# Block lengths and closing numbers of the Madelung rule

## Statement

Let the subshells $(n,l)$ of a central field be filled in order of increasing $n+l$ and, at equal $n+l$, in order of increasing $n$. This is the Madelung rule. Call the set of subshells with $n+l=N$ *block* $N$, where $N=1,2,3,\dots$, and write $\lfloor a\rfloor$ for the largest integer not exceeding $a$. The rule has four consequences.

**Block length.** Block $N$ holds

$$B_N=2\left\lfloor\frac{N+1}{2}\right\rfloor^{2} \tag{1}$$

electrons.

**Closing number.** The last subshell of block $N$ is the s subshell with $n=N$. The block therefore closes on an $n\mathrm{s}^2$ shell, and it does so in the neutral atom of atomic number

$$Z_N=\begin{cases}\dfrac{N(N+1)(N+2)}{6}, & N\ \text{even},\\[2ex] \dfrac{N(N+1)(N+2)}{6}+\dfrac{N+1}{2}, & N\ \text{odd}.\end{cases} \tag{2}$$

**Pairing.** Blocks come in pairs of equal length, $B_{2k-1}=B_{2k}=2k^2$ for $k=1,2,3,\dots$. Period $r$ of the periodic system, taken to begin with the first electron of the s subshell with $n=r$, has the length

$$L_r=B_{r+1}=2\left(\left\lfloor\frac r2\right\rfloor+1\right)^{2}. \tag{3}$$

The first period stands alone, and the following ones come in pairs of equal length: $L_2=L_3$, $L_4=L_5$, and so on.

**Growth.** If the last electron of the atom of atomic number $Z$ enters block $N$, then

$$(6Z)^{1/3}-2<N<(6Z)^{1/3}+1 . \tag{4}$$

Hence $N$ grows as $(6Z)^{1/3}$, in the sense that the ratio of the two tends to 1. At the closing numbers themselves the difference $(6Z_N)^{1/3}-N$ tends to 1.

## Premises and conventions

**P1. Central field.** Each electron occupies a spin orbital of a spherically symmetric, spin-independent potential. A spin orbital is labelled by the orbital angular momentum $l=0,1,2,\dots$, its projection $m_l=-l,\dots,l$, the spin projection $m_s=\pm\tfrac12$, and the number $\nu=0,1,2,\dots$ of nodes of the radial function. The principal quantum number is defined by

$$n=\nu+l+1 ,$$

so that $n\ge1$ and $0\le l\le n-1$. The potential is taken to bind an orbital for every such set of labels. It may differ from one atom to the next, since the derivation uses the labels and not the radial functions. A *subshell* is the set of all spin orbitals with given $n$ and $l$. The letters s, p, d stand for $l=0,1,2$.

**P2. Pauli principle.** A spin orbital is occupied by at most one electron.

**P3. Order of filling.** Subshell $(n,l)$ precedes subshell $(n',l')$ if either

- (a) $n+l<n'+l'$, or
- (b) $n+l=n'+l'$ and $n<n'$.

A subshell is filled completely before the next one receives an electron.

**P4. Neutral atom.** The atom of atomic number $Z$ has $Z$ electrons, which take the first $Z$ places in the order P3. Its *last electron* is the one in place $Z$.

P3 is a postulate of this entry. All results are statements about the configurations that P1 to P4 define, and limits of large $N$ or $Z$ refer to this sequence of configurations. The word "block" means a set of subshells of equal $n+l$ throughout. The *closing number* $Z_N$ is the number of electrons that fills blocks $1$ to $N$ and leaves all later blocks empty:

$$Z_N=\sum_{M=1}^{N}B_M ,\qquad Z_0=0 . \tag{5}$$

## Derivation

### 1. Capacity of a subshell

By P1, a subshell of angular momentum $l$ has $2l+1$ values of $m_l$, each combined with two values of $m_s$. By P2, each of these spin orbitals takes one electron. The capacity of the subshell is thus

$$g_l=2(2l+1), \tag{6}$$

whatever the value of $n$.

This capacity is a difference of two consecutive doubled squares, because $2(l+1)^2-2l^2=4l+2$. In a sum over consecutive values of $l$ starting from zero, all intermediate squares cancel. For any positive integer $q$,

$$\sum_{l=0}^{q-1}g_l=\sum_{l=0}^{q-1}\left[2(l+1)^2-2l^2\right]=2q^2 . \tag{7}$$

### 2. The subshells of a block and their order

In block $N$ the principal quantum number is fixed by the angular momentum, $n=N-l$. Each value of $l$ therefore occurs at most once in the block. It does occur when the condition $l\le n-1$ of P1 is met, which here reads

$$l\le N-l-1,\qquad\text{or}\qquad l\le\frac{N-1}{2}.$$

Since $l$ is a non-negative integer, its allowed values are $0,1,\dots,\lfloor (N-1)/2\rfloor$. Their number, which is the number of subshells in the block, is

$$q_N=\left\lfloor\frac{N-1}{2}\right\rfloor+1=\left\lfloor\frac{N+1}{2}\right\rfloor . \tag{8}$$

The second form follows because adding an integer commutes with taking the floor. Every block is thus finite and not empty. Each subshell has finitely many predecessors, and P4 assigns a definite configuration to every positive integer $Z$.

Within the block, P3(b) orders the subshells by increasing $n$. At fixed $n+l$, increasing $n$ means decreasing $l$. The block starts with $l=q_N-1$ and descends in unit steps to $l=0$. The value $l=0$ is allowed for every $N\ge1$, and it belongs to $n=N$. By (6) this subshell holds two electrons. Block $N$ therefore closes on the shell $n\mathrm{s}^2$ with $n=N$, as stated.

### 3. Length of a block

The block contains one subshell for each $l$ from $0$ to $q_N-1$. Its length is the sum (7) with $q=q_N$:

$$B_N=\sum_{l=0}^{q_N-1}2(2l+1)=2q_N^{\,2}.$$

Inserting (8) gives (1).

### 4. Pairing of the blocks

Let $k$ be a positive integer. For the odd index $N=2k-1$, equation (8) gives $q_N=\lfloor k\rfloor=k$. For the even index $N=2k$ it gives $q_N=\lfloor k+\tfrac12\rfloor=k$. The two blocks have the same number of subshells, and

$$B_{2k-1}=B_{2k}=2k^2 . \tag{9}$$

The origin of the pairing shows when the block index is written in terms of the number of radial nodes:

$$N=n+l=\nu+2l+1 .$$

One radial node raises $N$ by one, whereas one unit of angular momentum raises it by two. Adding a node to each subshell of block $N$ yields all those subshells of block $N+1$ that have $\nu\ge1$, and it leaves their capacities unchanged. Block $N+1$ is therefore longer than block $N$ by the capacity of its nodeless subshell, if it has one. A nodeless subshell has the block index $2l+1$, which is odd.

An even block thus repeats the angular momenta of the odd block before it. The next odd block, $N=2k+1$, adds the new value $l=k$ and is longer by $g_k=2(k+1)^2-2k^2$, in agreement with (9).

### 5. Closing numbers

The sum (5) requires the sum of the first $k$ squares. Put $S(j)=j(j+1)(2j+1)/6$. Then $S(0)=0$, and

$$S(j)-S(j-1)=\frac{j}{6}\left[(2j^2+3j+1)-(2j^2-3j+1)\right]=j^2 .$$

Summing this difference from $j=1$ to $k$ gives $\sum_{j=1}^{k}j^2=S(k)$.

**Even $N$.** For $N=2k$ the blocks $1$ to $N$ form $k$ complete pairs. By (9), pair $j$ holds $4j^2$ electrons, so

$$Z_{2k}=4\sum_{j=1}^{k}j^2=\frac{2k(k+1)(2k+1)}{3}=\frac{4k^3+6k^2+2k}{3}. \tag{10}$$

Multiplying the numerator and the denominator of the factored form by 2 gives

$$Z_{2k}=\frac{2k\,(2k+1)\,(2k+2)}{6}=\frac{N(N+1)(N+2)}{6},$$

which is the first line of (2). This expression also gives $Z_0=0$.

**Odd $N$.** For $N=2k-1$ the second member of the last pair is missing. Its length $2k^2$ has to be subtracted from (10):

$$Z_{2k-1}=Z_{2k}-2k^2=\frac{4k^3+2k}{3}. \tag{11}$$

The cubic polynomial of the even case, evaluated at $N=2k-1$, is

$$\frac{N(N+1)(N+2)}{6}=\frac{(2k-1)\,2k\,(2k+1)}{6}=\frac{4k^3-k}{3}.$$

Expression (11) exceeds this by $3k/3=k$, and $k=(N+1)/2$. This proves the second line of (2).

For the first six blocks, (1), (2) and the order found in step 2 give the following values.

| $N$ | Subshells in order of filling | $q_N$ | $B_N$ | $N(N+1)(N+2)/6$ | $Z_N$ |
|---|---|---|---|---|---|
| 1 | 1s | 1 | 2 | 1 | 2 |
| 2 | 2s | 1 | 2 | 4 | 4 |
| 3 | 2p, 3s | 2 | 8 | 10 | 12 |
| 4 | 3p, 4s | 2 | 8 | 20 | 20 |
| 5 | 3d, 4p, 5s | 3 | 18 | 35 | 38 |
| 6 | 4d, 5p, 6s | 3 | 18 | 56 | 56 |

### 6. The same count by angular momentum

The electrons of the configuration with $Z=Z_N$ can also be grouped by $l$. For given $l$, the filled subshells have $n\ge l+1$ by P1 and $n\le N-l$ by P3(a). There are $N-2l$ such values of $n$ for each $l$ from $0$ to $q_N-1$. The number of electrons with angular momentum $l$ is therefore

$$A_l=2(2l+1)(N-2l). \tag{12}$$

To sum it, put $T(l)=l(l-1)(4l+1)/6$. Then $T(0)=0$, and

$$T(l+1)-T(l)=\frac{l}{6}\left[(4l^2+9l+5)-(4l^2-3l-1)\right]=l(2l+1).$$

Writing $A_l=Ng_l-4l(2l+1)$ and using (7), with $q=q_N$, gives

$$Z_N=\sum_{l=0}^{q-1}A_l=2Nq^2-\frac23\,q(q-1)(4q+1).$$

For $N=2k$ and $q=k$, the right side is $4k^3-\tfrac23(4k^3-3k^2-k)$, which equals (10). For $N=2k-1$ and the same $q$ it is smaller by $2k^2$, which is (11). The two ways of counting agree.

### 7. Positions of the subshells and lengths of the periods

Consider the subshell $(n,l)$ in block $N=n+l$. By step 2, the subshells that follow it in the same block have the angular momenta $l-1,\dots,0$. By (7) they hold $2l^2$ electrons together, a formula that also covers $l=0$, where none follows. The subshell is thus completed $2l^2$ places before the end of the block. The subshell and its followers together hold $2(l+1)^2$ electrons. Its first and its last electron therefore enter at

$$Z_{\text{first}}(n,l)=Z_{n+l}-2(l+1)^2+1,\qquad Z_{\text{last}}(n,l)=Z_{n+l}-2l^2 . \tag{13}$$

Period $r$ is defined as the run of atomic numbers that begins with the first electron of the s subshell with $n=r$ and ends just before the first electron of the s subshell with $n=r+1$. With $l=0$, equation (13) places these two electrons at $Z_r-1$ and $Z_{r+1}-1$. Period $r$ thus consists of the atomic numbers

$$Z_r-1\le Z\le Z_{r+1}-2 . \tag{14}$$

Their number is

$$L_r=(Z_{r+1}-2)-(Z_r-1)+1=Z_{r+1}-Z_r=B_{r+1}.$$

By (8), $q_{r+1}=\lfloor (r+2)/2\rfloor=\lfloor r/2\rfloor+1$, and (3) follows.

Period $r$ is obtained from block $r+1$ by removing the s subshell at its end and putting the s subshell of block $r$ at its front. Both hold two electrons, so the length is unchanged while the boundaries move down by two places. The closing number $Z_r$ is the second member of period $r$. For $r\ge2$, the upper limit in (14) equals $Z_{\text{last}}(r,1)$, so that the period ends with the completion of the p subshell with $n=r$.

The shift of the index by one carries the pairs (9) into

$$L_{2j}=L_{2j+1}=2(j+1)^2,\qquad j=1,2,3,\dots$$

The first period has $L_1=B_2=2$. Its partner would be a period of length $B_1$, which corresponds to $r=0$ and does not exist. Every later period has at least $L_2=8$ members, so the first period is unpaired.

### 8. Growth of the block index

Put $x=N+1$. Then $N(N+1)(N+2)=(x-1)x(x+1)=x^3-x$, and the additional term for odd $N$ contributes $3x$ to $6Z_N$. Both lines of (2) take the form

$$6Z_N=x^3+\kappa x,\qquad \kappa=\begin{cases}-1, & N\ \text{even},\\ 2, & N\ \text{odd}.\end{cases} \tag{15}$$

**Arbitrary atomic number.** The last electron of atom $Z$ lies in block $N$ when $Z_{N-1}<Z\le Z_N$. The additional term in (2) is positive, so for either parity

$$6Z>6Z_{N-1}\ge (N-1)N(N+1)\ge (N-1)^3 .$$

On the other side, (15) with $\kappa\le2$ gives

$$6Z\le 6Z_N\le x^3+2x<(x+1)^3=(N+2)^3 ,$$

where the strict inequality holds because $(x+1)^3-x^3-2x=3x^2+x+1$ is positive. The cube root is an increasing function, so

$$N-1<(6Z)^{1/3}<N+2 .$$

Solving each inequality for $N$ gives (4). After division of (4) by $(6Z)^{1/3}$, both bounds tend to 1 as $Z\to\infty$, and so does $N/(6Z)^{1/3}$.

By (8), $q_N$ lies between $N/2$ and $(N+1)/2$, so that $N^2/2\le B_N\le(N+1)^2/2$. The length of the block being filled therefore grows as $\tfrac12(6Z)^{2/3}$, again in the sense that the ratio tends to 1.

**At a closing number.** Put $y=(6Z_N)^{1/3}$. Equation (15) states that $y^3-x^3=\kappa x$. Factoring the difference of cubes gives

$$x-y=-\frac{\kappa x}{x^2+xy+y^2}.$$

The denominator exceeds $x^2$, because $x$ and $y$ are positive. Hence

$$N=(6Z_N)^{1/3}-1+\delta,\qquad |\delta|<\frac{|\kappa|}{N+1}, \tag{16}$$

where $\delta=x-y$ is positive for even $N$ and negative for odd $N$. The bound tends to zero with growing $N$, which proves that $(6Z_N)^{1/3}-N$ tends to 1.

The atomic number $Z$ runs from 1 to $Z_8$ = 120 in the figure, which shows the block index $N$ of the last electron as a staircase between the two bounds (4). The steps have the lengths $B_N$, equal in pairs, and end at the closing numbers $Z_N$. These end points lie close to the curve $(6Z)^{1/3}-1$, slightly above it for even $N$ and slightly below it for odd $N$, in agreement with the sign of $\delta$.

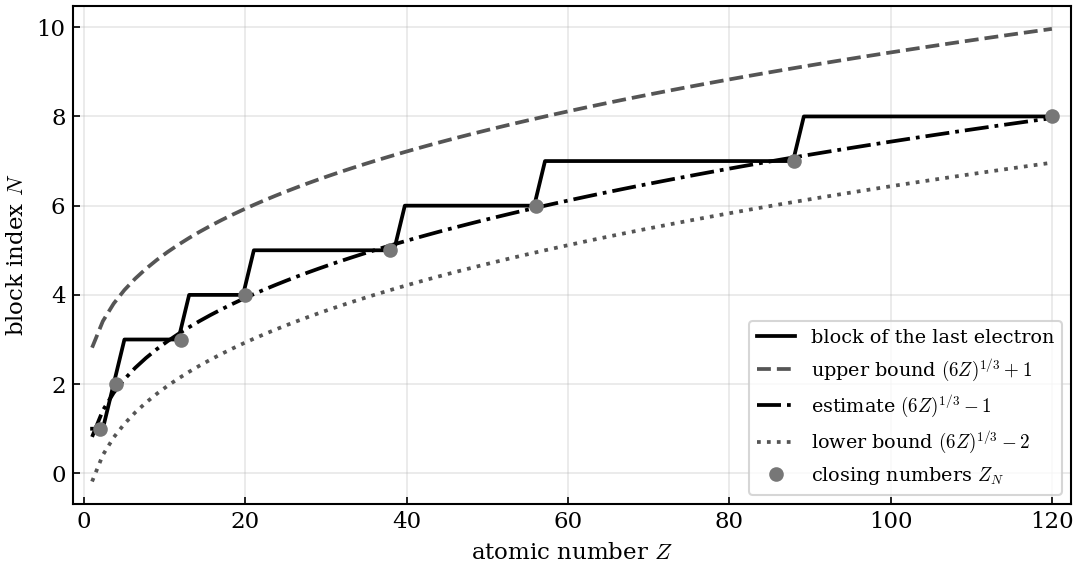

Replacing $x$ by $y$ on the right side of the expression for $x-y$ gives the estimate $x_1=y-\kappa/(3y)$. Its error can be bounded as follows. Expanding the cube gives

$$x_1^3+\kappa x_1=\left(y^3-\kappa y+\frac{\kappa^2}{3y}-\frac{\kappa^3}{27y^3}\right)+\left(\kappa y-\frac{\kappa^2}{3y}\right)=y^3-\frac{\kappa^3}{27y^3}.$$

Subtracting this from $x^3+\kappa x=y^3$ and factoring leads to

$$(x-x_1)\left(x^2+xx_1+x_1^2+\kappa\right)=\frac{\kappa^3}{27y^3}.$$

Since $Z_N\ge2$, we have $y>2$ and $|\kappa|/(3y)<\tfrac13$, so that $x_1>1$. With $\kappa\ge-1$ it follows that $x_1^2+\kappa>0$, and the second bracket exceeds $x^2$. With $\varepsilon=x-x_1$, the result is

$$N=y-1-\frac{\kappa}{3y}+\varepsilon,\qquad |\varepsilon|<\frac{|\kappa|^3}{27\,y^3\,(N+1)^2}, \tag{17}$$

and $\varepsilon$ has the sign of $\kappa$.

### 9. Range of validity

The block lengths (1), the closing numbers (2), the pairing (9), the distribution (12) and the growth laws (4), (16) and (17) rest on P1, P2, P4 and the ordering by $n+l$ in P3(a). They are sums over whole blocks or bounds formed from such sums, and they remain true under any rearrangement of the subshells within a block. The closing on an $n\mathrm{s}^2$ shell, the positions (13) and the periods (3) and (14) use the ordering P3(b) as well.

## Numerical illustration: the closing at calcium

Take $N$ = 4. By (8) the block has 2 subshells. These are 3p, with $n=3$ and $l=1$, and 4s, with $n=4$ and $l=0$, filled in that order. Their capacities are 6 and 2, and (1) gives the same total, $B_4$ = 8.

The index is even, so the first line of (2) applies:

$Z_4=4\cdot5\cdot6/6$ = 20.

This is the atomic number of calcium. The preceding block is odd and closes at $Z_3=3\cdot4\cdot5/6+2$ = 12. The difference $Z_4-Z_3$ = 8 reproduces $B_4$, and it equals the length $B_3$ of the other block of the pair.

Equation (13) places the subshells as follows.

| Subshell | $n+l$ | Capacity | First electron at $Z$ | Last electron at $Z$ |
|---|---|---|---|---|
| 1s | 1 | 2 | 1 | 2 |
| 2s | 2 | 2 | 3 | 4 |
| 2p | 3 | 6 | 5 | 10 |
| 3s | 3 | 2 | 11 | 12 |
| 3p | 4 | 6 | 13 | 18 |
| 4s | 4 | 2 | 19 | 20 |

The rule thus assigns to calcium the configuration

$$1\mathrm{s}^2\,2\mathrm{s}^2\,2\mathrm{p}^6\,3\mathrm{s}^2\,3\mathrm{p}^6\,4\mathrm{s}^2 .$$

It contains 8 s electrons and 12 p electrons, as (12) requires. The 3d subshell is empty although its principal quantum number is lower than that of 4s: it has $n+l=5$ and opens the next block at $Z$ = 21. By (14), calcium is the second member of period 4, which begins at $Z$ = 19 and has $L_4=B_5$ = 18 members.

At the closing number $Z_4$ we have $6Z_4$ = 120 and $y=(6Z_4)^{1/3}$ = 4.932, so that (4) confines $N$ between 2.93 and 5.93. Equation (16) gives the estimate $y-1$ = 3.932, with the remainder $\delta$ = 0.068, which is positive and below its bound of $1/5$. With $\kappa=-1$, equation (17) gives $y-1+1/(3y)$ = 4.000004. This exceeds the block index 4 by 4.2 × 10⁻⁶, within the derived bound of 1.2 × 10⁻⁵.